# Slit shadow at a distance: the Fraunhofer limit and the gap that limits resolution

I treat a long slit of width $w$ in a thin opaque mask, with a resist plane at a gap $g$ behind it. These conventions hold throughout.

- The slit runs along $y$ without end and occupies $|x'|<w/2$. The position in the resist plane is $x$, measured from the slit centre.
- A monochromatic scalar plane wave of unit amplitude falls normally on the mask. I take the field in the slit as the incident field and the field behind the opaque part as zero.
- $\lambda$ is the wavelength in the gap, $k=2\pi/\lambda$, and the time factor is $e^{-i\omega t}$. I leave out reflection at the resist.
- The intensity $I=|U|^2$ is in units of the incident intensity.
- $\operatorname{sinc}(s)=\sin(\pi s)/(\pi s)$, with $\operatorname{sinc}(0)=1$.

## Problem 1: From wavelets to the Fresnel integral

For a field uniform along $y$ and $kr\gg1$, the first Rayleigh–Sommerfeld integral reads

$$U(x)=e^{-i\pi/4}\int_{-w/2}^{w/2}\frac{g}{r}\,\frac{e^{ikr}}{\sqrt{\lambda r}}\,dx',\qquad r=\sqrt{g^2+(x-x')^2}.$$

Reduce it for $|x-x'|\ll g$, and bound the phase and amplitude changes made in each wavelet.

### Solution

I write $X=|x-x'|$ and $s=X^2/g^2$, so that $r=g\sqrt{1+s}$. In the phase I replace $\sqrt{1+s}$ by $1+s/2$. The difference is

$$1+\frac s2-\sqrt{1+s}=\frac{(\sqrt{1+s}-1)^2}{2}\le\frac{s^2}{8},$$

because $\sqrt{1+s}-1=s/(\sqrt{1+s}+1)\le s/2$. Multiplying by $kg$ bounds the phase change:

$$|\delta\phi|\le\frac{\pi X^4}{4\lambda g^3}.$$

In the amplitude I replace $g/r^{3/2}=g^{-1/2}(1+s)^{-3/4}$ by $g^{-1/2}$. The function $(1+s)^{-3/4}$ is convex and lies above its tangent $1-3s/4$, so the relative amplitude change is at most $3X^2/(4g^2)$.

With both replacements I get the Fresnel integral

$$U(x)=\frac{e^{ikg-i\pi/4}}{\sqrt{\lambda g}}\int_{-w/2}^{w/2}\exp\!\left[\frac{i\pi(x-x')^2}{\lambda g}\right]dx'.$$

I check the prefactor by opening the slit completely. Since

$$\int_{-\infty}^{\infty}e^{i\pi X^2/(\lambda g)}\,dX=\sqrt{\lambda g}\;e^{i\pi/4},$$

the Fresnel integral returns $U=e^{ikg}$, the undisturbed plane wave with $I=1$.

## Problem 2: One number controls the shape

Show that the Fresnel intensity depends on $w$, $\lambda$ and $g$ through a single dimensionless number once $x$ is measured in slit widths. Find what this implies for the smallest printable width.

### Solution

I set $x=w\xi$ and $x'=wu$, and define

$$q=\frac{w^2}{\lambda g}.$$

Then $dx'=w\,du$, and the squared prefactor $w^2/(\lambda g)$ is $q$ itself:

$$I(\xi;q)=q\left|\int_{-1/2}^{1/2}e^{i\pi q(\xi-u)^2}\,du\right|^2.$$

Two slits with equal $q$ therefore give the same intensity at equal $x/w$.

Now I suppose that a printing criterion is stated in terms of $I$ and $x/w$, and that it is met for $q\ge q_c$. The threshold $q_c$ is a pure number, so the condition $w^2/(\lambda g)\ge q_c$ gives

$$w_{\min}=\sqrt{q_c\,\lambda g}.$$

The square-root scaling follows from the Fresnel integral. The criterion sets the coefficient.

## Problem 3: The Fraunhofer limit

Find the intensity for $q\ll1$, bound its error against the Fresnel integral, and check that the power is conserved.

### Solution

I expand the square in the Fresnel phase:

$$\frac{\pi(x-x')^2}{\lambda g}=\frac{\pi x^2}{\lambda g}-\frac{2\pi xx'}{\lambda g}+\frac{\pi x'^2}{\lambda g}.$$

The first term is constant over the slit and drops out of $|U|^2$. The last term is largest at the slit edges, where it equals $\pi q/4$. For $q\ll1$ I drop it, and the linear term leaves

$$\int_{-w/2}^{w/2}e^{-2\pi i xx'/(\lambda g)}\,dx'=w\operatorname{sinc}\!\left(\frac{wx}{\lambda g}\right).$$

Squaring and dividing by $\lambda g$ gives the Fraunhofer intensity

$$\boxed{I_F(x)=\frac{w^2}{\lambda g}\operatorname{sinc}^2\!\left(\frac{wx}{\lambda g}\right)}$$

**Error.** I define

$$A=\int_{-1/2}^{1/2}e^{-2\pi iq\xi u}\,e^{i\pi qu^2}\,du,\qquad B=\operatorname{sinc}(q\xi),$$

so that $I=q|A|^2$ and $I_F=qB^2$. With $|e^{i\phi}-1|\le|\phi|$,

$$|A-B|\le\int_{-1/2}^{1/2}\pi qu^2\,du=\frac{\pi q}{12}.$$

Both $|A|$ and $|B|$ are at most 1, hence $\big||A|^2-B^2\big|\le2|A-B|$ and

$$|I-I_F|\le\frac{\pi q^2}{6}\quad\text{for every }x.$$

Relative to the peak value $q$ of $I_F$, this bound is $\pi q/6$, which tends to zero with $q$.

**Power.** With $s=wx/(\lambda g)$ I have $dx=(\lambda g/w)\,ds$, so

$$\int_{-\infty}^{\infty}I_F\,dx=w\int_{-\infty}^{\infty}\operatorname{sinc}^2(s)\,ds.$$

An antiderivative of $\operatorname{sinc}^2(s)$ is

$$\frac{\operatorname{Si}(2\pi s)}{\pi}-\frac{\sin^2(\pi s)}{\pi^2s},\qquad \operatorname{Si}(z)=\int_0^z\frac{\sin t}{t}\,dt.$$

Since $\operatorname{Si}(\pm\infty)=\pm\pi/2$, the integral over $s$ is 1. The power per unit slit length is $w$, equal to the power that enters the slit.

The same antiderivative, taken from $s=-1$ to $s=1$, gives the share of power in the main lobe: $2\operatorname{Si}(2\pi)/\pi$, or 0.903.

## Problem 4: The gap at which the lobe's half width equals the slit width

Define the half width $b$ of the main lobe as the distance from its centre to its first zero. Find the gap at which $b=w$ and the resulting smallest width. Then examine how the coefficient depends on the definition of width, and what the Fresnel integral gives at this gap.

### Solution

The first zero of $\operatorname{sinc}(s)$ for $s>0$ is at $s=1$, so

$$b=\frac{\lambda g}{w}.$$

The half width grows in proportion to the gap and shrinks as the slit widens. I require that it not exceed the slit width:

$$\frac{\lambda g}{w}\le w\quad\Longleftrightarrow\quad g\le g_c=\frac{w^2}{\lambda}\quad\Longleftrightarrow\quad w\ge w_{\min}=\sqrt{\lambda g}.$$

In the language of Problem 2, this criterion has $q_c=1$.

**Another definition.** I now use the full width at half maximum. The equation $\operatorname{sinc}^2(s_h)=1/2$ has the main-lobe solution $s_h=$ 0.443, and the full width is $2s_h\lambda g/w$. Requiring that this not exceed $w$ gives $q_c=2s_h=$ 0.886, and hence $w_{\min}=$ 0.941 $\sqrt{\lambda g}$. The coefficient changes and the square root stays.

**The Fresnel integral at $g=g_c$.** Here $q=1$, and the phase dropped in Problem 3 reaches $\pi/4$ at the slit edges. I evaluate the integral of Problem 2 with $q=1$:

- At $x=0$ it gives $I=$ 0.946, where the Fraunhofer formula gives 1.
- At $x=w$ it gives $I=$ 0.0245, where the Fraunhofer formula gives 0.

The condition $g=w^2/\lambda$ is thus a statement about the lobe of the Fraunhofer formula, extended to $q=1$. The scaling $w_{\min}\propto\sqrt{\lambda g}$ does not depend on that extension, because Problem 2 derives it from the Fresnel integral.

Position $x/w$ runs from $-2$ to 2 in the plot of the Fresnel and Fraunhofer intensities, with $q=1$ held fixed. The Fresnel curve has the lower central peak, and at $x=\pm w$, where the Fraunhofer curve falls to zero, it keeps a small intensity.

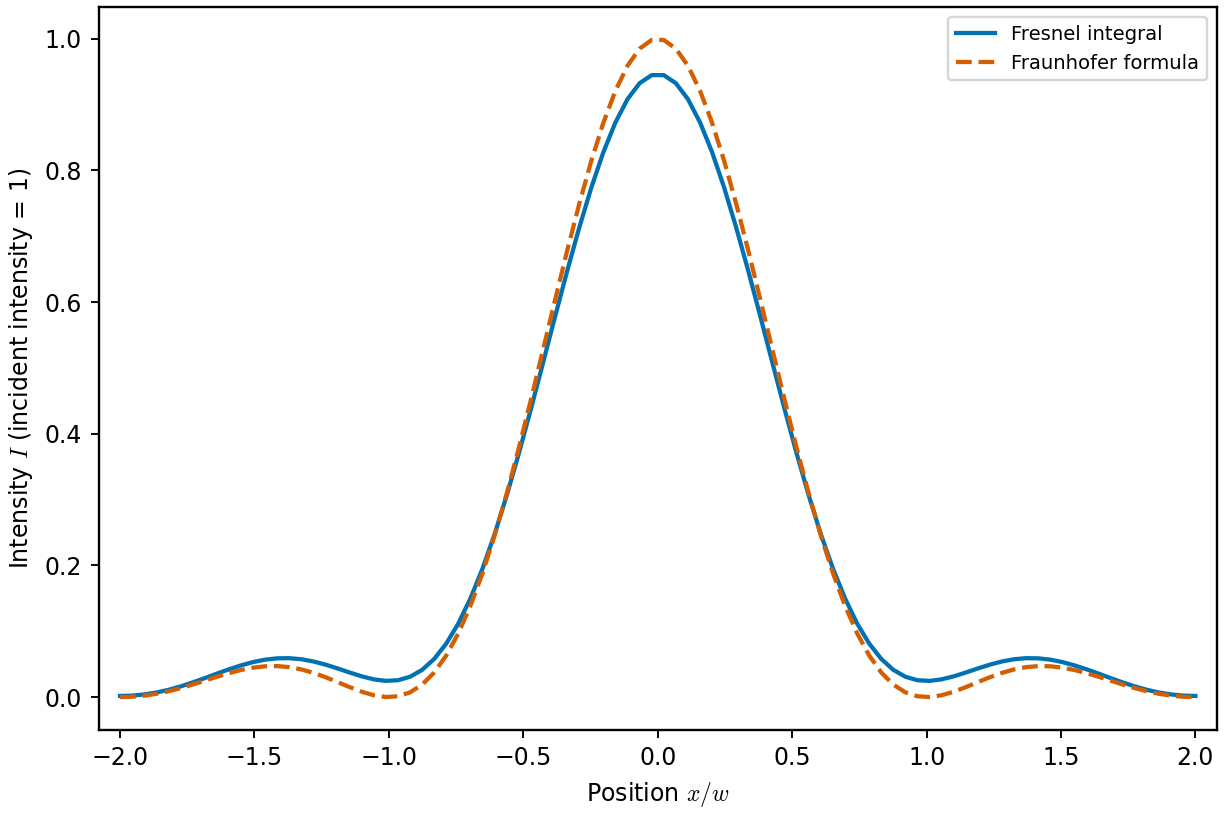

## Problem 5: A 4 µm slit at 405 nm with a 400 µm gap

Decide whether the Fraunhofer formula applies, find the intensity pattern, and determine which gap or which slit width would satisfy $b\le w$.

### Solution

**Regime.** The control number is $q=w^2/(\lambda g)=$ 0.0988. The dropped quadratic phase is at most $\pi q/4=$ 0.0776 rad, and the intensity error is at most $\pi q^2/6=$ 0.00511 of the incident intensity. Relative to the central peak, that bound is 0.0517. I therefore use the Fraunhofer formula.

**Pattern.** The half width is

$$b=\frac{\lambda g}{w},$$

which gives 40.5 µm. This is 10.1 times the slit width. The full width at half maximum is 35.9 µm. The central intensity is $I_F(0)=q$, so the peak reaches 0.0988 of the incident intensity.

**Check of the first reduction.** Within the main lobe, the largest lateral distance from a slit point to an image point is $X=b+w/2=$ 42.5 µm. The bounds of Problem 1 then give a phase change of at most 0.0989 rad and a relative amplitude change of at most 0.00847 in each wavelet. The premise $kr\gg1$ is met, since $kg=$ 6210.

**Limits.** For this slit the criterion $b\le w$ allows a gap up to

$$g_c=\frac{w^2}{\lambda},$$

which is 39.5 µm. The given gap exceeds it by the factor $g/g_c=1/q=$ 10.1. If I keep the gap instead, the smallest width is $\sqrt{\lambda g}=$ 12.7 µm, and the 4 µm slit lies below it.

I compare the two gaps for the same slit. The last two columns are the central intensities from the two formulas.

| Gap (µm) | $q$ | $b$ (µm) | Fraunhofer $I(0)$ | Fresnel $I(0)$ |
|---|---|---|---|---|
| 39.5 | 1 | 4 | 1 | 0.946 |
| 400 | 0.0988 | 40.5 | 0.0988 | 0.0987 |

At the given gap the slit fails the criterion $b\le w$. Changing only one of the two at this wavelength, I meet it by reducing the gap to at most 39.5 µm or by widening the slit to at least about 12.7 µm. Because $w_{\min}\propto\sqrt{\lambda g}$, halving the smallest width at fixed wavelength takes a gap four times smaller.